Margin comments on the onset of inverse reactive-ion-etch lag

The statement under comment. A long trench of width w and depth d has aspect ratio A = d/w. Its floor-averaged etch rate is

  R(A) = Y Jᵢ Sᵢ(A) − D Jₚ Sₚ(A),

where i marks ions, p marks an isotropic, fully sticking inhibitor, J is the flux on an open horizontal surface and S is the floor-averaged transmission. With ion temperature T and sheath voltage V, R rises from A = 0 if and only if

  D Jₚ/(Y Jᵢ) > √(kT/(π e V)).

A rate that rises with A is inverse lag.

Comment 1, on "a long trench": the premises

• The walls are vertical, the floor is flat, and d runs from the top plane of the mask to the floor. A is the instantaneous value, and the trench does not change during a particle's flight.
• Particles fly straight inside the trench, without collisions or charging fields. Both fluxes are uniform across the opening.
• An ion that meets a wall is lost to the floor. An inhibitor particle sticks where it first lands. Nothing removed from a surface lands on the floor again.
• Each ion reaches the opening with vertical energy eV. The sheath is collisionless and its field vertical, so the horizontal velocity keeps a Maxwell distribution of temperature T.
• The volume removed per ion does not depend on the ion's angle.
• eV ≥ (3/2)kT, and D Jₚ < Y Jᵢ, so that the open surface etches.

Comment 2, on "Y and D": what is counted per particle

Y is the oxide volume removed per ion. Multiplied by a flux, a volume per particle gives a thickness per time; Y is therefore also the removed thickness per unit fluence.

D needs more care, because the inhibitor deposits polymer while R counts oxide. Let each inhibitor particle deposit a polymer volume D′, and let an ion that strikes polymer remove a polymer volume Y′. At a floor point x let sᵢ and sₚ be the local transmissions. In the steady state a share φ of the ions removes polymer as fast as it arrives:

  φ Y′ Jᵢ sᵢ = D′ Jₚ sₚ.

The remaining share removes oxide, at the local rate

  (1 − φ) Y Jᵢ sᵢ = Y Jᵢ sᵢ − (Y/Y′) D′ Jₚ sₚ.

So the subtraction holds with D = D′ Y/Y′, the deposited volume converted to the oxide removal that it costs. If Y′ = Y, D is the deposited volume itself. Averaging over the floor turns s into S, provided that φ < 1 at every point. Comment 6 proves this.

Write r = D Jₚ/(Y Jᵢ). Then R/(Y Jᵢ) = Sᵢ − r Sₚ, and φ = r sₚ/sᵢ.

Comment 3, on "transmission": one formula for both species

Let u be the ratio of a particle's velocity across the trench to its downward velocity. Motion along the trench does not matter, because the geometry and the fluxes do not vary in that direction. Let p(u) be the distribution of u in the flux through a horizontal plane, normalised to 1 and even in u.

Particles of slope u shift sideways by d u on their way down. They light a strip of the floor of length w − d|u|, or none if this is negative. Dividing by w and summing over slopes gives

  S(A) = ∫ p(u) max(0, 1 − A|u|) du, over all u.

Hence S(0) = 1, and

  (1 − S(A))/A = ∫ p(u) min(1/A, |u|) du.

As A falls to 0, the integrand grows monotonically to p(u)|u|. By the monotone convergence theorem the integral tends to the mean of |u|. Therefore

  S′(0) = −⟨|u|⟩,

if this mean is finite. No expansion in A|u| has been made. Such an expansion would fail for grazing particles, for which A|u| is not small however shallow the trench.

Comment 4, on "√(kT/(π e V))": the ions

Let M be the ion mass. The downward speed is √(2 e V/M) for every ion, so weighting by flux does not alter the distribution of horizontal velocity. That distribution is Gaussian with standard deviation √(kT/M). The slope u is then Gaussian with standard deviation

  σ = √(kT/M)/√(2 e V/M) = √(kT/(2 e V)),

and the mass cancels. The mean modulus is

  μ = 2 ∫₀^∞ u exp(−u²/(2σ²))/(σ√(2π)) du = σ√(2/π) = √(kT/(π e V)).

This is the right-hand side of the criterion: the mean sideways shift of an ion per unit of depth. It uses one horizontal velocity component, since the other runs along the trench.

The full transmission follows from the integral of comment 3, taken from u = 0 to 1/A and doubled:

  Sᵢ(A) = erf(1/(√2 σA)) − μA [1 − exp(−1/(2σ²A²))].

Comment 5, on "isotropic": the inhibitor

An isotropic gas sends through a horizontal plane the flux fraction (1/π) cos θ dΩ, with θ measured from the vertical. Let β be the angle between the flight direction and the trench's cross-section, and α the angle from the vertical within that section. Then cos θ = cos β cos α and dΩ = cos β dβ dα. The integral of cos²β from −π/2 to π/2 is π/2, which leaves (1/2) cos α dα. With u = tan α and du = dα/cos²α,

  pₚ(u) = (1/2)(1 + u²)^(−3/2).

Its mean modulus is

  ⟨|u|⟩ = ∫₀^∞ u (1 + u²)^(−3/2) du = 1.

The unit coefficient that multiplies r in the criterion comes from here. The full transmission is

  Sₚ(A) = ∫₀^(1/A) (1 + u²)^(−3/2)(1 − Au) du
     = 1/√(1 + A²) − A [1 − A/√(1 + A²)]
     = √(1 + A²) − A.

For small A this is 1 − A + A²/2 up to terms of order A⁴, in agreement with the slope −1.

Comment 6, on the minus sign: no floor point is buried

The subtraction in comment 2 requires φ = r sₚ/sᵢ < 1 everywhere. Since r < 1, it is enough to show sₚ ≤ sᵢ.

A floor point at distance x from one wall, with 0 < x < w, receives the slopes between −(w − x)/d and x/d. With G(z) = ∫₀^z p(u) du,

  s(x) = G(x/d) + G((w − x)/d).

Compare G for the two species. The logarithm of the ratio pᵢ/pₚ has the derivative

  3u/(1 + u²) − u/σ².

For u > 0 this is negative when σ² ≤ 1/3, which is the premise eV ≥ (3/2)kT. The ratio pᵢ/pₚ therefore falls with u, and pᵢ − pₚ can change sign once at most, from plus to minus. The difference Gᵢ − Gₚ starts at 0 and tends to 1/2 − 1/2 = 0. It must rise first and then fall, so it is nowhere negative. Hence sₚ ≤ sᵢ and φ ≤ r < 1 at every interior floor point, for every A > 0.

Comment 7, on "if and only if": the criterion and its equality case

Insert the two slopes at A = 0:

  R′(0)/(Y Jᵢ) = Sᵢ′(0) − r Sₚ′(0) = −μ + r.

The first term is the loss of ions to the walls. The second is the removal work saved because the walls intercept inhibitor. The rate rises initially if r > μ and falls if r < μ.

At r = μ the linear terms cancel and the next ones decide. From comment 3, Sᵢ − (1 − μA) is the integral of pᵢ(u)(A|u| − 1) over |u| > 1/A. It is positive and at most μA exp(−1/(2σ²A²)), which vanishes faster than any power of A. The inhibitor contributes −rA²/2 to leading order. The rate then falls, so the inequality is strict. Together with the premise that the open surface etches, inverse lag begins at A = 0 for

  √(kT/(π e V)) < D Jₚ/(Y Jᵢ) < 1.

The window is not empty, since σ² ≤ 1/3 makes μ = σ√(2/π) smaller than 1.

Comment 8, on "initially": how far the rise extends

Differentiate the integral for S. The moving limit 1/A contributes nothing, because 1 − Au vanishes there. Thus S′(A) = −2 ∫₀^(1/A) u p(u) du, which gives

  R′(A)/(Y Jᵢ) = r [1 − A/√(1 + A²)] − μ [1 − exp(−1/(2σ²A²))].

The last bracket is smaller than 1. For r > μ the derivative is therefore positive as long as A/√(1 + A²) ≤ q, with q = 1 − μ/r. Solving for A, the rate rises at least up to

  A₀ = q/√(1 − q²).

As r approaches μ from above, q and A₀ go to 0: the interval guaranteed by this bound shrinks to nothing at the onset.

Comment 9, on numbers: an oxide trench in a polymer-rich C₄F₈/Ar plasma

Take a model with Ar⁺ ions and one fluorocarbon inhibitor that satisfies the premises. All input values are assumed: V = 400 V, kT = 0.05 eV, Jᵢ = 10¹⁶ cm⁻² s⁻¹, Jₚ = 2 × 10¹⁵ cm⁻² s⁻¹, Y = 0.04 nm³, Y′ = 0.06 nm³ and D′ = 0.03 nm³.

The conversion of comment 2 gives D = D′Y/Y′ = 0.0200 nm³. The two sides of the criterion are

  r = D Jₚ/(Y Jᵢ) = 0.100,
  μ = √(kT/(π e V)) = 0.00631.

Since μ < r < 1, the model trench shows inverse lag. The onset lies at the inhibitor flux μ Y Jᵢ/D = 1.26 × 10¹⁴ cm⁻² s⁻¹.

The open surface etches at 3.60 nm/s. The bound of comment 8 is A₀ = 2.68, and the full derivative changes sign at A = 2.68. There the floor-averaged rate is 3.86 nm/s, higher than on the open surface by 7.23 %.

Now lower the inhibitor flux to an assumed 5 × 10¹³ cm⁻² s⁻¹ and keep the other inputs. Then r = 0.00250, which is below μ. The rate falls from 3.990 nm/s on the open surface to 3.971 nm/s at A = 1: the lag is normal.

The criterion of comment 7, that the rate rises initially only for r > μ, is illustrated by the floor-averaged rate relative to the open surface, R(A)/R(0), for three inhibitor fluxes at fixed V = 400 V, kT = 0.05 eV and Jᵢ = 10¹⁶ cm⁻² s⁻¹, with Y, Y′ and D′ as above. At the lowest flux, below the onset, the curve falls from the start. At the two higher fluxes it first rises above the open-surface value and then turns down, and the larger flux gives the higher maximum at the larger aspect ratio.

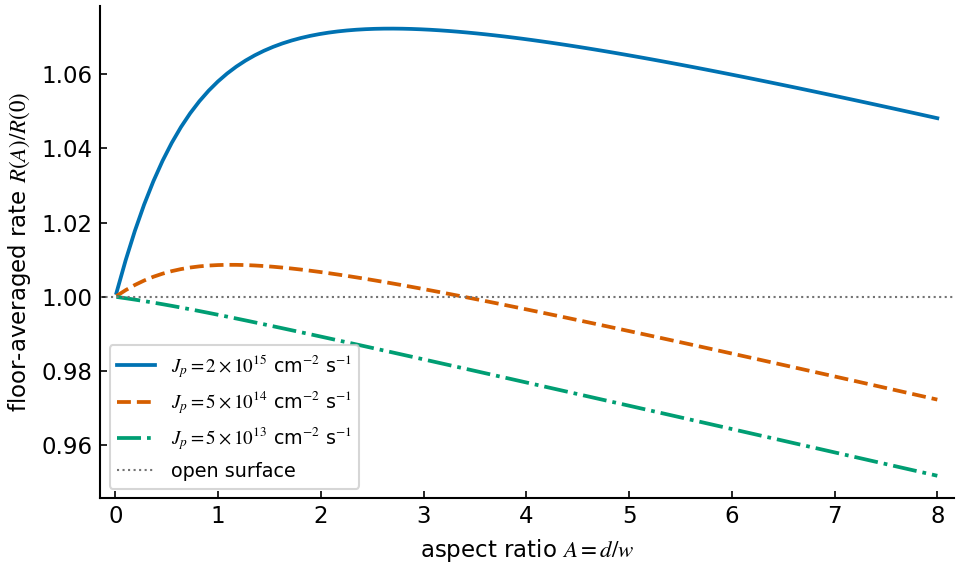

